Appendix. A dropped boundary term in the proof of Scherzer's theorem

Scherzer's theorem, in the form proved here, concerns a static, rotationally symmetric magnetic lens that forms a real image, with no space charge or current in the path of the beam and no reversal of the rays. It states that the coefficients of spherical and chromatic aberration are positive: Cs > 0 and Cc > 0. The proof for Cs rests on integration by parts. Section A.3 is a wrong attempt at it, in which boundary terms are dropped without use of the condition that the ray meets the axis at object and image. Its equations carry the label W, and its result is false. Sections A.4 to A.7 expose the fault, mend it and measure it.

A.1 Premises and the aberration integral

SI units are used. The electron is a classical point charge −e of rest mass m that has been accelerated from rest through the voltage U. There is no electric field in the lens, so the magnitude p of the momentum is constant:

p² = 2meU*,  U* = U (1 + eU/(2mc²)).

The optical axis is the z axis, and a prime denotes d/dz. The electron advances towards larger z throughout, so that a ray is a function r(z). The flux density on the axis is a smooth function B(z), which enters through

κ(z) = eB(z)/(2p),  κ² = eB²/(8mU*).  (A1)

The field derives from an azimuthal vector potential A(r, z). In a region free of currents, Ampère's law fixes its expansion about the axis as A = Br/2 − B″r³/16 + …, so that eA/p = κr − κ″r³/8 + ….

Consider a ray that leaves the axial object point z = zₒ. Its canonical angular momentum is conserved and is zero. The azimuthal component of its kinetic momentum is therefore eA, and the momentum left for the meridional plane is √(p² − e²A²). Let r be the signed distance from the axis in this plane, which turns with the electron. By the principle of Maupertuis the ray makes ∫L dz stationary, where

L = √(1 − e²A²/p²) √(1 + r′²) = 1 + L₂ + L₄ + …,

L₂ = (r′² − κ²r²)/2,

L₄ = −[(r′² + κ²r²)² − κκ″r⁴]/8.  (A2)

The term L₂ gives the paraxial equation. Let h(z) be the solution that leaves the object point with unit slope:

h″ + κ²h = 0,  h(zₒ) = 0,  h′(zₒ) = 1.  (A3)

A real image is a later zero of h, at z = zᵢ. If g is the solution with g(zₒ) = 1 and g′(zₒ) = 0, the magnification in the rotating frame is M = g(zᵢ). The Wronskian gh′ − g′h is constant and equal to 1, so the end values are

h(zₒ) = h(zᵢ) = 0,  h′(zₒ) = 1,  h′(zᵢ) = 1/M.  (A4)

Integrals over z run from zₒ to zᵢ unless other limits are named, and ⟦f⟧ stands for f(zᵢ) − f(zₒ).

Write the ray of initial slope θ as r = θh + θ³u + …, with u(zₒ) = u′(zₒ) = 0. At order θ³ the Euler–Lagrange equation is

u″ + κ²u = ∂L₄/∂r − (∂L₄/∂r′)′,

with the right side evaluated on r = h. Multiply by h and integrate. By (A3) the left side becomes the derivative of hu′ − h′u, and one integration by parts on the right gives

⟦hu′ − h′u⟧ = ∫(h ∂L₄/∂r + h′ ∂L₄/∂r′) dz − ⟦h ∂L₄/∂r′⟧.

The last term contains the factor h and vanishes by (A4). The left side reduces to −u(zᵢ)/M. Since L₄ is homogeneous of degree four in r and r′, Euler's theorem makes the integrand equal to 4L₄. The ray thus meets the paraxial image plane at

Δr = M Cs θ³,  (A5)

which defines Cs, and

Cs = ∫P dz,  P = ½ (h′⁴ + 2κ²h²h′² + κ⁴h⁴ − κκ″h⁴).  (A6)

Near the image the ray has the slope θ/M, so to lowest order it crosses the axis at zᵢ − M²Csθ². A positive Cs therefore means that the steeper rays are focused too soon. Equation (A6) does not display the sign of Cs, because its last term is negative wherever κκ″ > 0.

A.2 The bell-shaped field

The model lens is Glaser's field

B(z) = B₀/(1 + (z/a)²),

with a = 2 mm and B₀ = 2 T, used at U = 200 kV. Substitute z = a tan ψ, with −π/2 < ψ < π/2, and define

k = eB₀a/(2p),  ω = √(1 + k²),  β = π/ω.

Then κ = (k/a) cos²ψ and d/dz = (cos²ψ/a) d/dψ. Putting h = y/cos ψ turns (A3) into d²y/dψ² + ω²y = 0, so that

h = a sin[ω(ψ − ψₒ)]/(ω cos ψₒ cos ψ).  (A7)

The first image lies at ψᵢ = ψₒ + β, and it is real if ψᵢ < π/2. There h′ = −cos ψᵢ/cos ψₒ, whence M = −cos ψₒ/cos ψᵢ. The addition theorem for the cosine then gives the two conjugate planes:

zₒ = a (cos β + 1/M)/sin β,  zᵢ = −a (cos β + M)/sin β.  (A8)

High magnification means the limit M → −∞, in which ψᵢ → π/2, ψₒ → π/2 − β and zₒ → a cot β.

The given data yield U* = 239.1 kV, k² = 1.471 and ω = 1.572. At high magnification the object lies at zₒ = −0.912 mm. It is immersed in the field, which there has 82.8 per cent of its peak value.

A.3 The attempt (wrong)

The attempt seeks to remove from (A6) the term h′⁴, which does not contain the field, and the term with κ″, and then to collect squares. It proceeds by a false rule: that in every integration by parts the integrated part may be discarded as a mere end contribution. The end values (A4) are never consulted.

First, write h′⁴ as 1·h′⁴, integrate the factor 1 to z, and use h″ = −κ²h:

∫h′⁴ dz = −∫z (h′⁴)′ dz = 4∫zκ²hh′³ dz.  (W1)

Second, move one derivative off κ″:

−∫κκ″h⁴ dz = ∫(κ′²h⁴ + 4κκ′h³h′) dz.  (W2)

Third, recognise 2κκ′ as the derivative of κ²:

∫2κκ′h³h′ dz = −∫κ²(h³h′)′ dz = ∫(κ⁴h⁴ − 3κ²h²h′²) dz.  (W3)

Insert (W1) and (W2) in (A6), and apply (W3) to one half of the term 4κκ′h³h′. The other half completes the square

(κ′h + κh′)²h² = κ′²h⁴ + 2κκ′h³h′ + κ²h²h′².

The outcome, written Cw to keep it apart from the true coefficient, is

Cw = ½ ∫[(κ′h + κh′)²h² + 2κ⁴h⁴ − 2κ²h²h′² + 4zκ²hh′³] dz.  (W4)

Every term now contains the field, and the expression has the dimension of a length, as Cs must. Numerical integration of (W4) along the ray (A7), at high magnification, gives

Cw = 0.501 mm  (wrong).

Two of the four terms in (W4) are not positive squares. The attempt concludes, again wrongly, that the spherical aberration of a round magnetic lens is a balance of terms of either sign and can be made to vanish.

A.4 The symptom

The value just found is positive, so its sign does not betray it. The symptom is the bare coordinate z in the last term of (W4). By (A5), Cs describes where a given electron strikes a given plane, and it cannot depend on the point from which z is measured. The integrand of (A6) respects this, since it contains z through κ and h alone.

Leave lens, object and image where they are, and repeat the attempt with the origin moved to the point z = s. The factor z in (W4) becomes z − s, and nothing else changes. The added integral is elementary, because κ²hh′³ = −h″h′³ = −(h′⁴)′/4. With (A4),

∫κ²hh′³ dz = −¼ ⟦h′⁴⟧ = ¼ (1 − 1/M⁴),

and therefore

Cw(s) = Cw(0) − ½ s (1 − 1/M⁴).  (A9)

At high magnification, each displacement of the origin along the beam lowers the supposed aberration coefficient by half that displacement. Direct integration of (W4) for three origins shows this:

origin at s = −a:  Cw = 1.50 mm
origin at s = 0:  Cw = 0.501 mm
origin at s = +a:  Cw = −0.499 mm

With the origin at s = 1.00 mm the formula declares the lens free of spherical aberration, and beyond that point it gives a negative coefficient. The field and the rays are the same in all these cases, so (W4) cannot be the coefficient defined by (A5).

A.5 The faulty line

Each of the three steps of the attempt comes from a derivative that can be written out with the help of (A3):

(zh′⁴)′ = h′⁴ − 4zκ²hh′³,  (A10)

(κκ′h⁴)′ = κ′²h⁴ + κκ″h⁴ + 4κκ′h³h′,  (A11)

(κ²h³h′)′ = 2κκ′h³h′ + 3κ²h²h′² − κ⁴h⁴.  (A12)

Step (W2) has discarded ⟦κκ′h⁴⟧, and step (W3) has discarded ⟦κ²h³h′⟧. Both contain the factor h and vanish by (A4), even for an object immersed in the field. These two lines are true, although the attempt gave a false reason for them.

The faulty line is (W1). It has discarded ⟦zh′⁴⟧, which has no factor h. At object and image the height of the ray vanishes, but its slope does not. The line should read

∫h′⁴ dz = zᵢ/M⁴ − zₒ + 4∫zκ²hh′³ dz.  (A13)

Since h′⁴ enters (A6) with the factor ½, the error of the attempt is

Cw − Cs = −½ ⟦zh′⁴⟧ = ½ (zₒ − zᵢ/M⁴).  (A14)

Replacing zₒ and zᵢ by zₒ − s and zᵢ − s reproduces (A9), so this one term accounts for the whole symptom. An appeal to a vanishing field at the ends would not save (W1), since the lost term does not contain κ.

The distinction can be stated for any boundary term of degree four in the ray. Such a term is a sum of products wⱼ(z) hʲ h′⁴⁻ʲ with j = 0, …, 4 and finite coefficients wⱼ. The condition h = 0 at object and image removes the four products with j ≥ 1 and leaves

⟦w₀h′⁴⟧ = w₀(zᵢ)/M⁴ − w₀(zₒ).

The attempt introduced just such a term, with w₀ = z, and then omitted it.

A.6 The mended derivation

The term h′⁴ can be split so that the integrated part contains h. Write it as h′·h′³ and integrate the first factor to h. The identity that replaces (A10) is

(hh′³)′ = h′⁴ − 3κ²h²h′².  (A15)

Now carry all derivatives along. Eliminating h′⁴ from (A6) with (A15), and κκ″h⁴ with (A11), gives

2P = (hh′³ − κκ′h⁴)′ + 5κ²h²h′² + κ⁴h⁴ + κ′²h⁴ + 4κκ′h³h′.

Use (A12) on one half of the last term:

2P = (hh′³ − κκ′h⁴ + κ²h³h′)′ + 2κ²h²h′² + 2κ⁴h⁴ + κ′²h⁴ + 2κκ′h³h′.

Completing the same square as before leaves an identity that holds at every z:

P = S + Q′,  (A16)

S = ½ [(κ′h + κh′)²h² + κ²h²h′² + 2κ⁴h⁴],

Q = ½ h (h′³ − κκ′h³ + κ²h²h′).

The function Q has the overall factor h. Because h = 0 at the object and at the image, ⟦Q⟧ = 0, and

Cs = ½ ∫[(κ′h + κh′)²h² + κ²h²h′² + 2κ⁴h⁴] dz.  (A17)

This expression makes no reference to an origin, and its integrand is a sum of squares. For the integral to vanish, κh would have to be zero over the whole interval. Then (A3) would give h″ = 0 and h = z − zₒ, which has no second zero and so forms no real image. Hence Cs > 0 under the premises of Section A.1.

The condition h = 0 at the ends is used in passing from (A16) to (A17). If the integration stops at a plane z₁ where h ≠ 0, the integrals of P and S differ by Q(z₁). In a field-free stretch of length ℓ behind the object, for instance, h = z − zₒ and S = 0, while the integral of P is ℓ/2, all of which is supplied by Q. In the model lens at high magnification, between the object and the centre z = 0, the integral of P is 0.472 mm and that of S is 0.0906 mm. Their difference is Q(0) = 0.381 mm. The sum of squares may replace P in (A6) because the two limits are conjugate planes.

The chromatic coefficient follows from the same end values. Let U* change to U*(1 + ε) at fixed B(z). To first order in ε, (A1) shows that κ² changes to κ²(1 − ε). The paraxial ray becomes θ(h + εv), with v(zₒ) = v′(zₒ) = 0 and

v″ + κ²v = κ²h.

Multiplying by h and integrating gives ⟦hv′ − h′v⟧ = ∫κ²h² dz, and by (A4) the left side is −v(zᵢ)/M. The displacement in the original image plane is therefore

Δr = −M Cc θ ε,  Cc = ∫κ²h² dz = ∫[eB²/(8mU*)] h² dz.  (A18)

Here Cc is defined with respect to ε = δU*/U*. In the nonrelativistic limit eU ≪ mc², U* is replaced by U. The integrand is a square, and κh does not vanish throughout, so Cc > 0. This completes the proof of the theorem for the magnetic lens.

A.7 The size of the error

A closed form for Cs in the bell-shaped field follows from a version of the integral that is free of h′. Combining (A6), (A11), (A12) and (A15) gives

2P = [hh′³ − (5/6)κκ′h⁴ + (5/3)κ²h³h′]′ + (1/6)(16κ⁴ + 5κ′² − κκ″)h⁴.

Each term under the derivative again contains h, so

Cs = (1/12) ∫(16κ⁴ + 5κ′² − κκ″) h⁴ dz.  (A19)

For the bell-shaped field,

κ′ = −(2k/a²) cos³ψ sin ψ,  κ″ = (2k/a³) cos⁴ψ (3 − 4cos²ψ),

16κ⁴ + 5κ′² − κκ″ = (2k²/a⁴) cos⁶ψ [4ω² + (4k² − 3) cos 2ψ].

With (A7) and dz = a dψ/cos²ψ, the powers of cos ψ cancel:

Cs = [ak²/(6ω⁴cos⁴ψₒ)] ∫[4ω² + (4k² − 3) cos 2ψ] sin⁴X dψ,

where X = ω(ψ − ψₒ) runs from 0 to π. The expansion sin⁴X = 3/8 − (1/2) cos 2X + (1/8) cos 4X gives the two integrals

∫sin⁴X dψ = 3π/(8ω),

∫cos 2ψ sin⁴X dψ = 3ω⁴ (sin 2ψᵢ − sin 2ψₒ)/[4k²(4k² + 3)].

The result is

Cs = (a/cos⁴ψₒ) {πk²/(4ω³) + (4k² − 3)(sin 2ψᵢ − sin 2ψₒ)/[8(4k² + 3)]}.  (A20)

The same substitution in (A18), with ∫sin²X dψ = π/(2ω), gives

Cc = πk²a/(2ω³cos²ψₒ).  (A21)

At high magnification cos ψₒ = sin β, sin 2ψₒ = sin 2β and sin 2ψᵢ = 0. For a = 2 mm, B₀ = 2 T and U = 200 kV the coefficients of the model lens are then

Cs = 0.957 mm,  Cc = 1.44 mm.

Numerical integration of the original form (A6) and of the sum of squares (A17) gives this same Cs.

By (A8), zᵢ grows linearly with |M|, so zᵢ/M⁴ tends to zero at high magnification. With the origin at the centre of the lens, the error (A14) becomes

Cw − Cs = zₒ/2 = (a/2) cot β = −0.456 mm.

The wrong value, 0.501 mm, is too small by half the distance from the object to the centre of the lens, which is 47.6 per cent of the true coefficient.

At finite magnification the comparison runs as follows. The planes come from (A8), Cs from (A20), and Cw from numerical integration of (W4) with the origin at the centre.

M = −1:  zₒ = −3.11 mm, zᵢ = 3.11 mm, Cs = 8.67 mm, Cw = 5.56 mm, too small by 35.9 per cent.

M = −10:  zₒ = −1.13 mm, zᵢ = 22.9 mm, Cs = 1.18 mm, Cw = 0.616 mm, too small by 47.9 per cent.

In both cases the difference equals (A14). At M = −1 the shift of origin in (A9) has no effect, and yet Cw falls short by half the distance from object to image. Independence of the origin is thus a necessary test of the formula and not a sufficient one.

The wrong values for the three origins s = −a, 0 and +a start together below the true coefficient at M = −1 and fan out as the magnification grows, the one for s = +a turning negative, while Cs stays positive and falls towards 0.957 mm. The curves show Cs from (A20) and Cw from (A14) and (A9) against |M|, for the model lens with a = 2 mm, B₀ = 2 T and U = 200 kV.

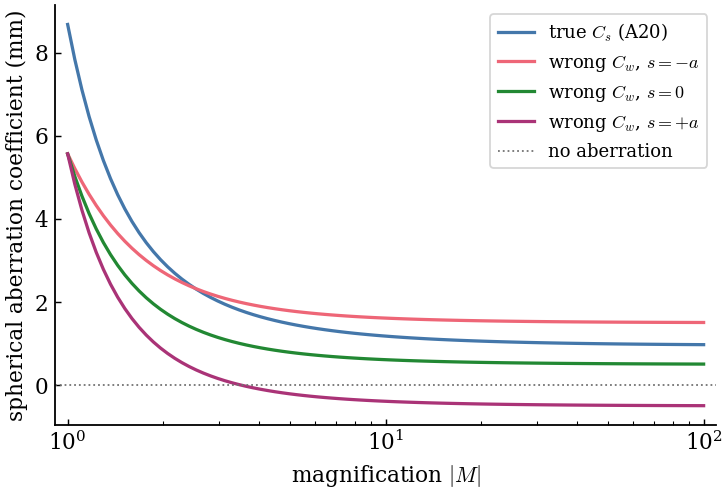

When the image is described as the interference of diffracted beams, the error appears as a phase. By Hamilton's relation between ray and wave aberration, the displacement referred to the object, Δr/M = Csθ³, is the derivative with respect to θ of a path difference, whose magnitude is therefore Csθ⁴/4. A beam diffracted by lattice planes of spacing d leaves the object at the small angle θ = λ/d, where λ = 2πħ/p = 2.508 pm. Spherical aberration shifts its phase relative to the axial beam by an amount of magnitude

χ = (2π/λ) Csθ⁴/4 = πCsλ³/(2d⁴).  (A22)

Using Cw in place of Cs misjudges this phase by π|Cw − Cs|λ³/(2d⁴). The phase error reaches π at the spacing

d = (|Cw − Cs| λ³/2)^(1/4),

which for the model lens at high magnification is 0.245 nm. There the true phase is 6.60 rad and the attempt gives 3.45 rad. For the fringes formed by this beam and the axial beam, the dropped boundary term puts the calculated maxima at the positions of the true minima.